Adiabatic connection and coupling-constant scaling in a two-electron gas

1. The general relations

Formulas are in Hartree atomic units. For N electrons with kinetic energy T and Coulomb repulsion V_ee, let Ψ_λ minimise ⟨T + λV_ee⟩ among antisymmetric states of a given density n, and call the minimum F_λ[n]. We assume that for λ ≥ 0 this state is unique up to a phase and smooth in λ, and that Ψ_0 is the Kohn–Sham determinant, with kinetic energy T_s = F_0. With the Hartree energy E_H, define

E_xc^λ[n] = F_λ[n] − T_s[n] − λE_H[n].

Its value at λ = 1 is the exchange-correlation energy E_xc. Because Ψ_λ is a minimiser under a constraint independent of λ, dF_λ/dλ = ⟨V_ee⟩_λ. Since E_xc^λ vanishes at λ = 0,

W_λ ≡ ⟨V_ee⟩_λ − E_H = dE_xc^λ/dλ,  E_xc = ∫₀¹ W_λ dλ.  (1)

The exchange energy is E_x = ⟨V_ee⟩_0 − E_H, and the correlation energy is E_c = E_xc − E_x. The second-order Görling–Levy energy is defined by the expansion E_xc^λ = λE_x + λ²E_c^GL2 + …. Moreover F_λ, a minimum of functions linear in λ, is concave. Hence

W_0 = E_x,  dW_λ/dλ = 2E_c^GL2 at λ = 0,  dW_λ/dλ ≤ 0.  (2)

Now write n_γ(r) = γ³n(γr). Stretching a state by a factor λ > 0, together with its periodic cell if it has one, turns n into n_(1/λ), divides ⟨T⟩ by λ² and divides ⟨V_ee⟩ and E_H by λ. Thus ⟨T + λV_ee⟩ in the original state equals λ²⟨T + V_ee⟩ in the stretched one. Minimising both gives

E_xc^λ[n] = λ²E_xc[n_(1/λ)],  W_λ = d{λ²E_xc[n_(1/λ)]}/dλ.  (3)

For a uniform gas, 1/n = 4πr_s³/3, and the stretch replaces r_s by λr_s. Let ε_xc, ε_x and ε_c denote energies per electron. Then (3) gives W_1/N = 2ε_xc + r_s dε_xc/dr_s. The kinetic correlation energy is T_c = ⟨T⟩_1 − T_s = E_xc − W_1. Since ε_x is proportional to 1/r_s, it drops out of t_c = T_c/N:

t_c = −d(r_s ε_c)/dr_s.  (4)

2. The model

Put two electrons and a neutralising uniform background in a periodic cube of side L = (8π/3)^(1/3) r_s. Their interaction is

V_ee = v(r₁ − r₂) − ξ/L,  v(r) = (4π/L³) Σ exp(iq·r)/q²,

where q = 2πm/L and m runs over the nonzero integer vectors. Because v has zero mean, E_H and the energies involving the background vanish. The constant −ξ/L is the limit of v(r) − 1/r as r → 0; each electron contributes half of it by interacting with its own periodic images and their background. Ewald summation over the same vectors m gives

ξ = 3 − Σ [erfc(√π |m|)/|m| + exp(−πm²)/(πm²)] = 2.8373.

The smallest plane-wave basis with cubic symmetry that allows correlation consists of k = 0 and the six wave vectors of length 2π/L. All minimisations are restricted to these seven orbitals. A stretch maps the basis of one cube onto that of the other, so the argument leading to (3) applies to the model.

Define the kinetic and Coulomb scales and their ratio,

Δ = 4π²/L²,  g = 1/(πL),  y = g/Δ = L/(4π³) = 0.01638 r_s.

The interaction v takes the pair |k₁, k₂⟩ to |k₁ + q, k₂ − q⟩ with amplitude g/m². Two spin singlets have zero total momentum and full cubic symmetry:

Φ_0 = |0, 0⟩,  Φ_1 = (1/√6) Σ |k, −k⟩,

with the sum over the six nonzero wave vectors. Their kinetic energies are 0 and Δ. Each of the six pairs couples to Φ_0 with amplitude g, so ⟨Φ_1|v|Φ_0⟩ = √6 g. Each also couples to four perpendicular pairs with g/2 and to the reversed pair with g/4, so ⟨Φ_1|v|Φ_1⟩ = 9g/4. With x = λy, the matrix of T + λV_ee in this block is −λξ/L times the unit matrix plus ΔM, where

M₀₀ = 0,  M₀₁ = M₁₀ = √6 x,  M₁₁ = 1 + 9x/4.

3. Solution in closed form

The lower eigenvalue of M is

f(x) = (D − S)/2,  D = 1 + 9x/4,  S = √(D² + 24x²).  (5)

Its eigenvector is cos θ Φ_0 − sin θ Φ_1, with cos 2θ = D/S and sin 2θ = 2√6 x/S.

To identify this state with Ψ_λ we need the levels outside the block. Measured from −λξ/L in units of Δ, they are 1 − 3x/4 and 1 − x/4 at zero total momentum, 1/2 ± x for the pairs formed from 0 and k, 1 ± x/2 for two perpendicular wave vectors, and 1 for |k, k⟩. None lies below 1/2 − x. The inequality f < 1/2 − x is equivalent to S > 17x/4, which holds because S² − (17x/4)² = 1 + 9x/2 + 11x².

The state is therefore the nondegenerate ground state for every λ ≥ 0. A translation changes it by a phase at most, so its density is uniform. It is thus Ψ_λ, and a constant external potential keeps the density fixed along the whole connection. Since T_s = E_H = 0,

E_xc^λ = −λξ/L + Δ f(λy).  (6)

4. Comparison with the general relations

Coupling-constant integral. The expectation value of V_ee in the eigenvector is

W_λ = −ξ/L + g[(9/4) sin²θ − √6 sin 2θ]
  = −ξ/L + g[(9/8)(1 − D/S) − 12x/S].  (7)

Differentiating (5) shows that the bracket equals f′(x). With g/y = Δ, the integral of (7) over λ from 0 to 1 is −ξ/L + Δf(y). This is (6) at λ = 1, as (1) requires.

Starting value and slope. At λ = 0 the bracket vanishes, and W_0 = −ξ/L = ⟨Φ_0|V_ee|Φ_0⟩ = E_x. A second differentiation gives f″ = −12/S³. Using g²/Δ = 1/(4π⁴),

dW_λ/dλ = −3/(π⁴S³) < 0.  (8)

Perturbation theory gives the second-order energy independently. The potential stays constant and Φ_0 couples to Φ_1 alone, so

E_c^GL2 = −6g²/Δ = −3/(2π⁴).

Since S = 1 at λ = 0, the initial slope (8) is twice this value. All three parts of (2) are recovered.

Scaling. Replacing r_s by λr_s turns L into λL, Δ into Δ/λ² and y into λy. Therefore

λ²E_xc(λr_s) = −λξ/L + Δ f(λy),

with L, Δ and y taken at the original r_s. This is (6), and it confirms (3). The same substitution in (7) gives

W_λ(r_s) = λW_1(λr_s).  (9)

Kinetic correlation energy. From E_c = Δf(y), Δ = 1/(4π⁴y²) and f = −12x²/(D + S),

ε_c = f(y)/(8π⁴y²) = −3/[2π⁴(D + S)],  (10)

where D and S are evaluated at x = y. Because y is proportional to r_s,

−d(r_s ε_c)/dr_s = (f − yf′)/(8π⁴y²) = (Δ/4)(1 − D/S).

The eigenvector gives t_c = (Δ/2) sin²θ directly. This is the same expression, in agreement with (4).

5. Numbers at two metallic densities

Take two model metals with assumed radii r_s = 2 and 4 bohr. The table lists the results of the seven-orbital model, with energies per electron converted to meV.

Quantity | r_s = 2 | r_s = 4
L (bohr) | 4.062 | 8.124
y | 0.0328 | 0.0655
sin²θ at λ = 1 | 0.00549 | 0.0185
ε_x = W_0/2 | -9503.6 | -4751.8
(W_λ − W_0)/2 at λ = 1/2 | -197.9 | -186.4
(W_λ − W_0)/2 at λ = 1 | -372.8 | -329.5
ε_c | -194.1 | -179.2
t_c | 178.8 | 150.4

In each column ε_c is the sum of the interaction gain (W_1 − W_0)/2 and the kinetic cost t_c. The entry for λ = 1/2 at r_s = 4 is half the entry for λ = 1 at r_s = 2, as (9) demands.

In the model S grows with λ, so by (8) W_λ is strictly convex. It lies above its initial tangent and below its chord, and integration gives

E_c^GL2 < E_c < (W_1 − W_0)/2.

Compared with their common initial tangent, the curves of (W_λ − W_0)/2 from (7) bend upward as λ grows, more strongly at r_s = 4 than at r_s = 2. The figure also shows the chord for r_s = 4, which lies above its curve. The integral of each curve from λ = 0 to 1 is ε_c, so the area between curve and tangent is the error of the second-order energy per electron.

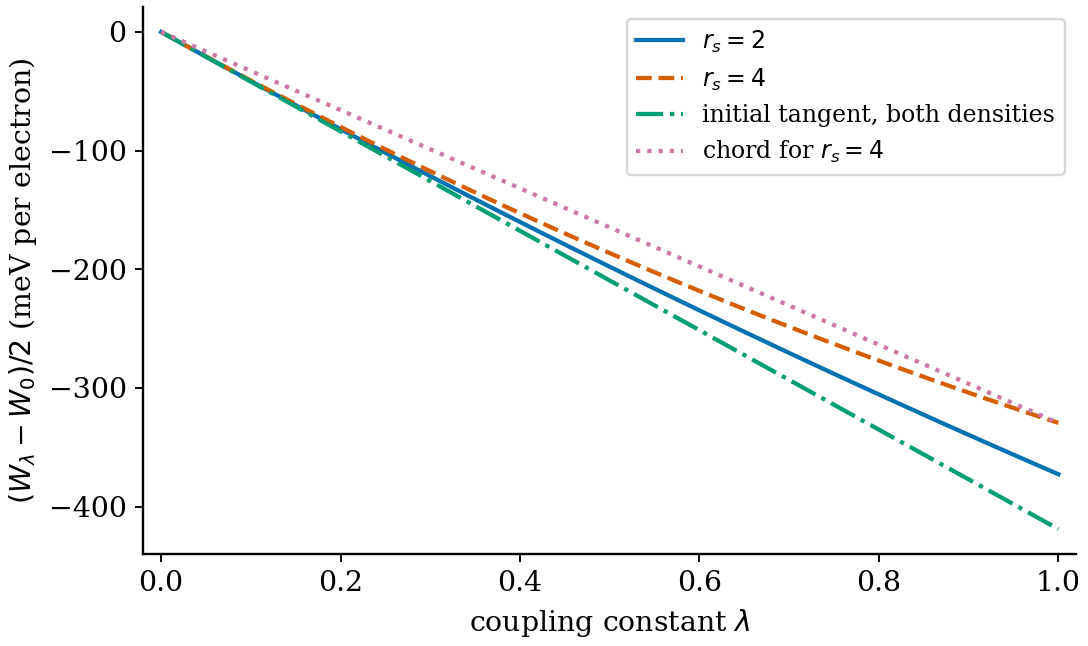

The tangent yields -209.5 meV per electron at both densities, which exceeds ε_c in magnitude by 8.0% at r_s = 2 and by 16.9% at r_s = 4. The chord inequality is equivalent to t_c < |ε_c|; the ratios t_c/|ε_c| are 0.921 and 0.839.

Finally, (3) gives (E_xc^λ − λE_x)/(Nλ²) = ε_c(λr_s), so weak coupling is the same limit as high density. In the model, (10) tends to the finite value −3/(4π⁴) as r_s → 0. For the infinite unpolarised gas, the Gell-Mann–Brueckner law ε_c ≈ [(1 − ln 2)/π²] ln r_s + constant holds as r_s → 0, and ε_c(λr_s) tends to −∞. The expansion assumed in (2) then does not exist, and W_λ has no finite slope at λ = 0. The finite slope −3/π⁴ of the model comes from the nonzero excitation energy Δ of its finite cell.